# Suppressor breakdown in cobalt via filling: the critical overpotential

## Model and conventions

I treat a flat patch of growing cobalt in a via, in a model bath whose suppressor is polyethyleneimine. The symbols are:

- $q$, the fraction of the surface covered by suppressor, $0\le q\le 1$;
- $C$, the molar concentration of polymer chains in the liquid next to the patch, held constant;
- $\eta>0$, the magnitude of the cathodic overpotential, held constant;
- $v$, the growth rate of the metal as a thickness per time.

The premises are three rate laws. Suppressor adsorbs on the free surface at the rate $k_aC(1-q)$. The growing metal removes it at the rate $k_d v q$, so $k_d$ is an inverse length. Metal grows on the free surface alone:

$$v=v_u(1-q),\qquad v_u=v_0\exp\!\left(\frac{\alpha F\eta}{R_gT}\right).$$

Here $v_u$ is the growth rate of a bare surface, $v_0$ its value extrapolated to $\eta=0$, $\alpha>0$ the transfer coefficient and $R_g$ the gas constant. The coverage then obeys

$$\frac{dq}{dt}=k_aC(1-q)-k_d v_u(1-q)\,q .$$

The claim has two parts. The passive state $q=1$ loses stability when $\eta$ rises past

$$\boxed{\;\eta_c=\frac{R_gT}{\alpha F}\,\ln\frac{k_aC}{k_dv_0}\;}$$

and for $\eta>\eta_c$ the patch settles to the growth rate

$$\boxed{\;v=v_u-\frac{k_aC}{k_d}\;}$$

I take $k_aC>k_dv_0$, which makes $\eta_c$ positive.

## Route 1: steady states and their stability

I abbreviate $a=k_aC$ and $b=k_dv_u$, both rates per time. The right-hand side factorises:

$$\frac{dq}{dt}=f(q)=(1-q)(a-bq).$$

The steady states are $q=1$, where growth has stopped, and $q_*=a/b$, which lies in the physical range below full coverage when $b>a$.

**The passive state.** I open a small free fraction $p=1-q>0$. Substituting $q=1-p$ gives

$$\frac{dp}{dt}=-p\,[a-b(1-p)]=(b-a)\,p-b\,p^2 .$$

To first order $p$ changes as $e^{(b-a)t}$. There are three cases.

- If $b<a$, the free fraction closes again and the passive state is stable.
- If $b>a$, it widens and the passive state is unstable.
- If $b=a$, the linear term vanishes and $dp/dt=-bp^2$ remains. Its solution $p=p_0/(1+bp_0t)$, with $p_0=p(0)$, still tends to zero. The passive state therefore holds at the threshold itself and is lost above it.

Since $b$ rises strictly with $\eta$, there is one crossing. The condition $b=a$ reads

$$k_dv_0\exp\!\left(\frac{\alpha F\eta_c}{R_gT}\right)=k_aC,$$

and its logarithm gives the stated $\eta_c$.

**The active state.** For $b>a$ the other steady state has the slope

$$f'(q_*)=-b(1-q_*)=-(b-a)<0,$$

so it is stable. The sign of $f$ says more: $f>0$ for $q<q_*$ and $f<0$ for $q_*<q<1$. Every start with $q<1$ therefore runs to $q_*$. The growth rate there is

$$v=v_u\left(1-\frac{k_aC}{k_dv_u}\right)=v_u-\frac{k_aC}{k_d}.$$

## Route 2: film thickness as the clock

Now I use neither steady states nor a linearisation. Let $h$ be the thickness grown since $t=0$, so that $dh/dt=v$, and let the initial coverage be $q_0<1$. While $q<1$ the film grows, so $h$ increases and can replace time as the independent variable:

$$\frac{dq}{dh}=\frac{k_aC(1-q)-k_dv_u(1-q)q}{v_u(1-q)}=\frac{k_aC}{v_u}-k_dq .$$

The factor $1-q$ has cancelled, and the equation is linear. With

$$r=\frac{k_aC}{k_dv_u}$$

its solution is

$$q(h)=r+(q_0-r)\,e^{-k_dh}.$$

**Can a finite film become fully covered?** I look at the free fraction, written as

$$1-q(h)=(1-r)\left(1-e^{-k_dh}\right)+(1-q_0)\,e^{-k_dh}.$$

For $r\le1$ the first term is not negative and the second is positive, so no finite thickness brings full coverage. For $r>1$ the free fraction reaches zero at

$$h_\infty=\frac1{k_d}\ln\frac{r-q_0}{r-1}.$$

**Back to time.** I set $y=e^{k_dh}$, with $y(0)=1$. Then $dh/dt=v_u[1-q(h)]$ becomes

$$\frac{dy}{dt}=k_dv_u\left[(1-r)\,y+r-q_0\right].$$

This is linear too. For $r\ne1$ it gives

$$h(t)=\frac1{k_d}\ln\!\left[1+\frac{1-q_0}{1-r}\left(e^{gt}-1\right)\right],\qquad g=k_dv_u(1-r).$$

I read off the three cases.

- **$r>1$.** Here $g<0$, and $h$ tends to the finite value $h_\infty$. Since $dq/dh=k_d(r-q)>0$, the coverage rises steadily to 1, and a patch that starts near the passive state stays near it. The state is stable.
- **$r=1$.** The limit $r\to1$ of the formula is $h=k_d^{-1}\ln[1+k_dv_u(1-q_0)t]$. The thickness grows without bound, but logarithmically, so $v\to0$ and $q\to1$.
- **$r<1$.** Here $g>0$ and $h\to\infty$, so $q(h)\to r<1$. This holds however close $q_0$ is to 1, and the passive state is unstable.

The boundary is $r=1$, that is $v_u=k_aC/k_d$. Inserting $v_u(\eta)$ and taking the logarithm gives the same $\eta_c$. For $r<1$ the exponential dominates the bracket at long times, and

$$v=\frac{dh}{dt}\to\frac{g}{k_d}=v_u(1-r)=v_u-\frac{k_aC}{k_d}.$$

The exponent $g$ equals $b-a$, the linear rate found in Route 1.

## What the result does in a via

The threshold depends on the local concentration. If the suppressor is more dilute at the via bottom ($C_b$) than at the mouth ($C_m$), and both see the same $\eta$ and $T$, then

$$\eta_c(C_m)-\eta_c(C_b)=\frac{R_gT}{\alpha F}\ln\frac{C_m}{C_b}.$$

Within this window the bottom grows steadily while the mouth passivates. The width does not contain $k_a$, $k_d$ or $v_0$.

For a model bath at 298 K I assume $\alpha$ = 0.5, $k_a$ = 5 m³ mol⁻¹ s⁻¹, $k_d$ = 0.1 nm⁻¹ and $v_0$ = 0.001 nm/s. I also assume the concentrations $C_m$ = 0.01 mol/m³ and $C_b$ = 0.002 mol/m³. The applied overpotential is 0.28 V, which gives $v_u$ = 0.233 nm/s at both places. Both patches start bare, $q_0=0$, and are plated for 3600 s.

| Quantity | Mouth | Bottom |
|---|---|---|
| $\eta_c$ (mV) | 319 | 237 |
| $r$ | 2.14 | 0.429 |
| Long-time coverage | 1 | 0.429 |
| Long-time growth rate (nm/s) | 0 | 0.133 |
| Thickness after plating (nm) | 6.28 | 485 |

The window is 82.7 mV wide, and the applied overpotential lies inside it. The mouth approaches its final thickness $h_\infty$ = 6.28 nm with the time constant $1/|g|$ = 37.5 s. These numbers belong to the model bath and follow from its assumed parameters.

The growth rate above threshold can also be written relative to $\eta_c$:

$$v=\frac{k_aC}{k_d}\left[\exp\!\left(\frac{\alpha F(\eta-\eta_c)}{R_gT}\right)-1\right].$$

It starts from zero at $\eta_c$, so the steady growth rate has no jump there. At each $\eta$ one steady state attracts all starts with $q<1$, so the model has no range of overpotential with two stable states.

At which overpotentials does the via bottom grow steadily while the mouth stays passive? The plot shows the steady growth rate reached from $q<1$ at $C_b$ = 0.002 mol/m³ and $C_m$ = 0.01 mol/m³, with $T$ = 298 K and the values of $\alpha$, $k_a$, $k_d$ and $v_0$ assumed above. Each curve leaves zero without a jump at its own $\eta_c$, and the applied overpotential of 280 mV lies between the two thresholds, where only the bottom grows.

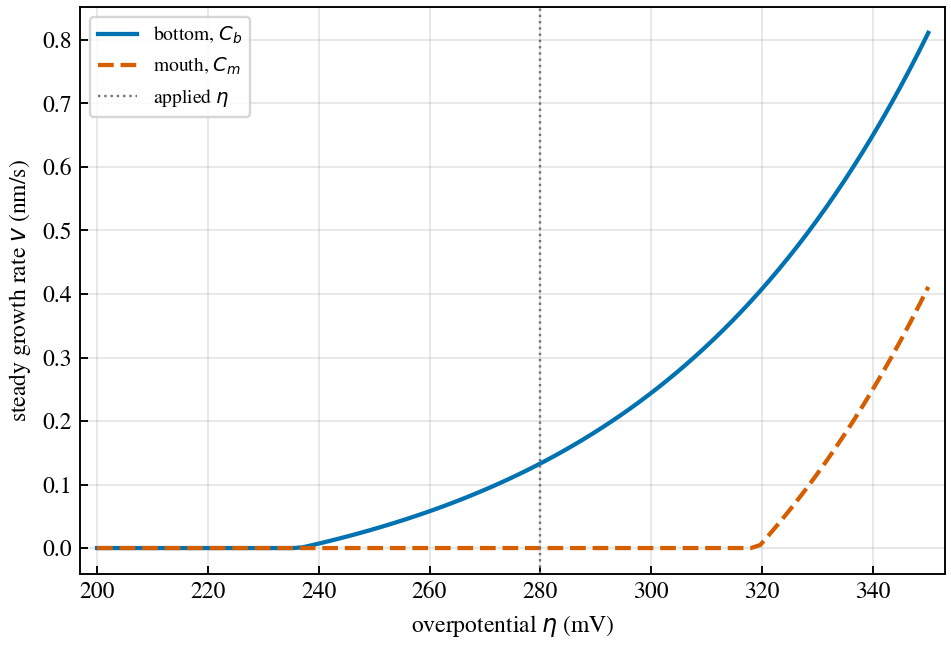

## What each route assumes

**Both routes** assume:

- the three rate laws, with $k_a$, $k_d$, $v_0$ and $\alpha$ independent of coverage;
- constant $C$, $\eta$ and $T$ at the patch;
- a flat patch, so that growth does not change its area and thereby its coverage;
- some free surface at the start. With $q_0=1$ exactly, both adsorption and growth vanish and the patch stays passive at every $\eta$.

**Route 1** finds the threshold from the behaviour close to $q=1$. It therefore needs less of the removal law than the model supplies. If removal went as $k_dv\,\varphi(q)$ with a smooth function $\varphi$ and $\varphi(1)>0$, the linear rate would be $b\,\varphi(1)-a$, and the threshold condition would become $k_dv_u\,\varphi(1)=k_aC$. The growth rate beyond threshold does use the full law $\varphi(q)=q$, because it needs the position of $q_*$.

**Route 2** assumes nothing about the size of the disturbance. It needs adsorption and growth to share the same factor $1-q$, which then cancels, and it needs removal linear in $q$, which makes the thickness equation linear. In return it gives the whole course $h(t)$ and the finite film $h_\infty$ that a patch below threshold deposits before it passivates.